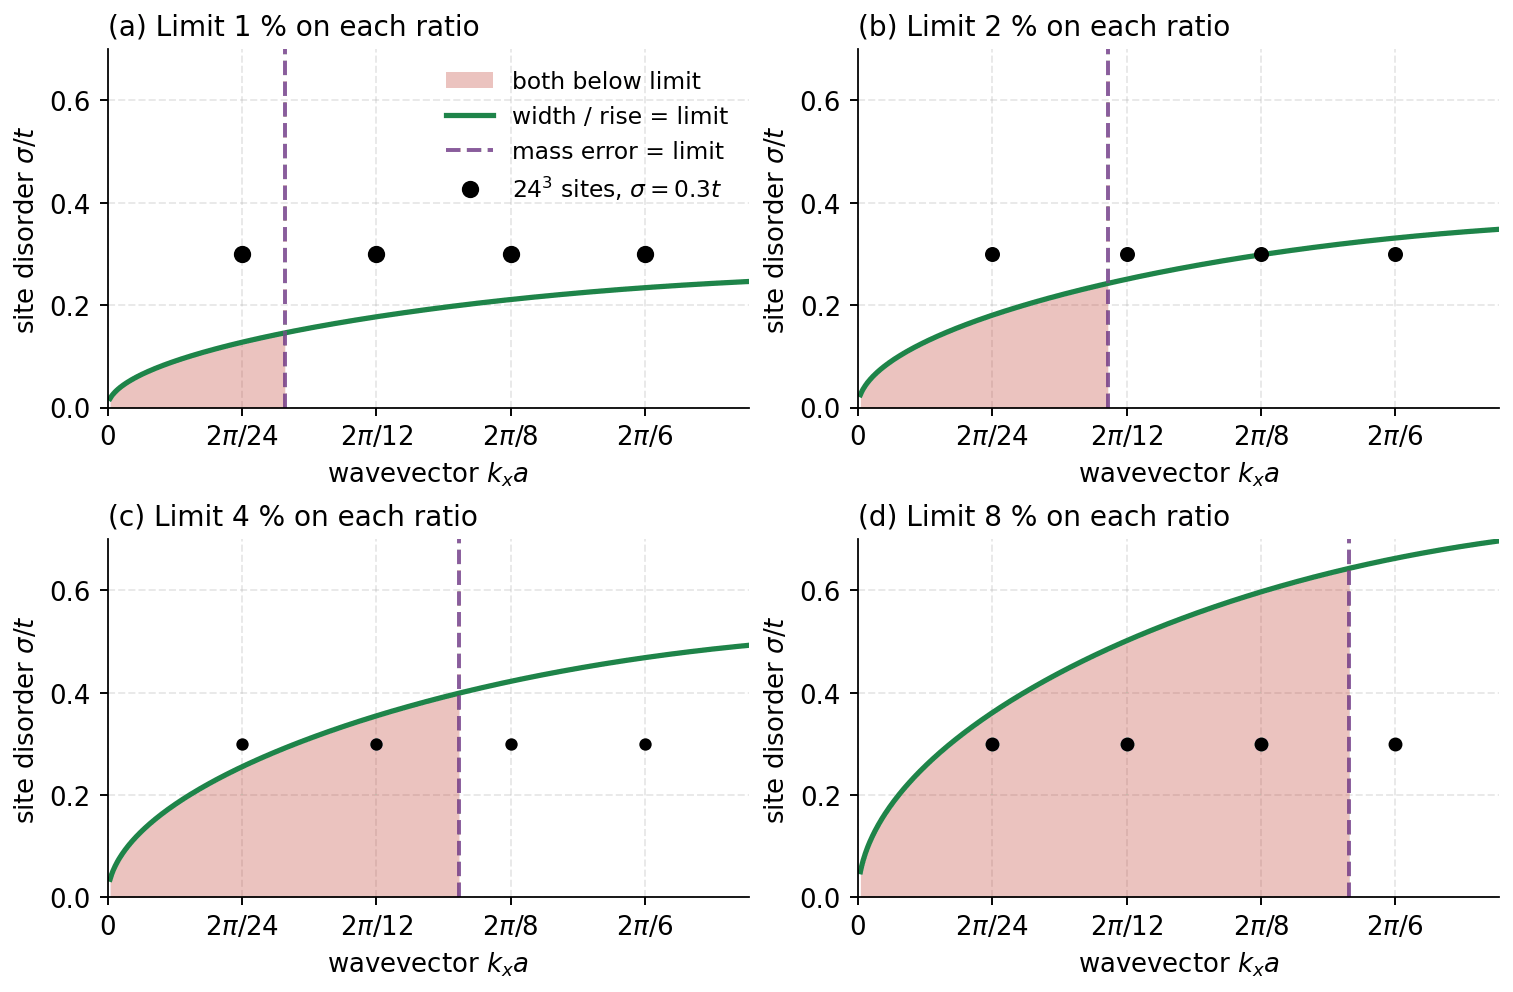

An electron moves in an s band on a simple cubic lattice (spacing $a$, hopping $t$) whose site energies scatter randomly with standard deviation $\sigma$. You want its effective mass along the cube axis $x$ from a single wavevector on that axis, by drawing a parabola from the band bottom through the energy there. The black dots are the four smallest nonzero wavevectors along $k_x$ that a cell of $24^3$ sites offers.

Two ratios must stay below a chosen limit: the spectral line's width divided by the band's rise above its bottom, and the error of the parabolic mass. The width is the weak-disorder, large-cell result for uncorrelated site energies; the rise and mass error are those of the ordered band.

**Task.** Order the dots by how early they enter the red region as the limit is relaxed from (a) to (d). Which wavevector would you use, and would a larger cell let you meet a 2 % limit along this axis?

**Line of reasoning**

The second dot enters first, in (c). The first and third follow together in (d), and the fourth stays outside throughout. So use $2\pi/12$.

In (c), the dots on either side of the winner fail for different reasons. The left one lies above the green curve: its line is too broad for so small a rise. The third lies below the curve but beyond the dashed line: the cosine band has already bent away from the parabola.

Near the band bottom the width grows as $\sigma^2k$ and the rise as $k^2$, so their ratio falls as $\sigma^2/k$. The mass error grows as $k^2$. The best wavevector is therefore a compromise, and the smallest one available need not be it.

Now the cell size. A larger cell places more dots along the same horizontal row, at $\sigma=0.3t$. In (b), follow that row from the left axis to the dashed line: it never touches red. Along $k_x$, no choice of cell size meets 2 % on both ratios at this disorder.

The top corner of the red region tells you what limit is possible on this axis. There $k\propto\sqrt c$ for a limit $c$, and $\sigma^2\propto ck$, so the corner's height grows as $c^{3/4}$. In (b) it stands at about $0.24t$. Raising it to $0.3t$ requires

$$c\approx2\,\%\times\left(\frac{0.30}{0.24}\right)^{4/3}\approx2.7\,\%.$$

**The choice.** At $\sigma=0.3t$, take $2\pi/12$ and set the limit at 3 %; finer wavevectors would gain little. If you need 1 %, the corner in (a) gives the largest disorder you can accept.

There is still a way to reach 2 % on this axis: change the fit. Fitting the cosine form of this band instead of a parabola removes the dashed line, and only the green curve remains. In (b) the fourth dot lies clearly below that curve, while the third sits almost exactly on it. With the cosine fit, then, choose $2\pi/6$, the very dot that the parabola excluded in every panel.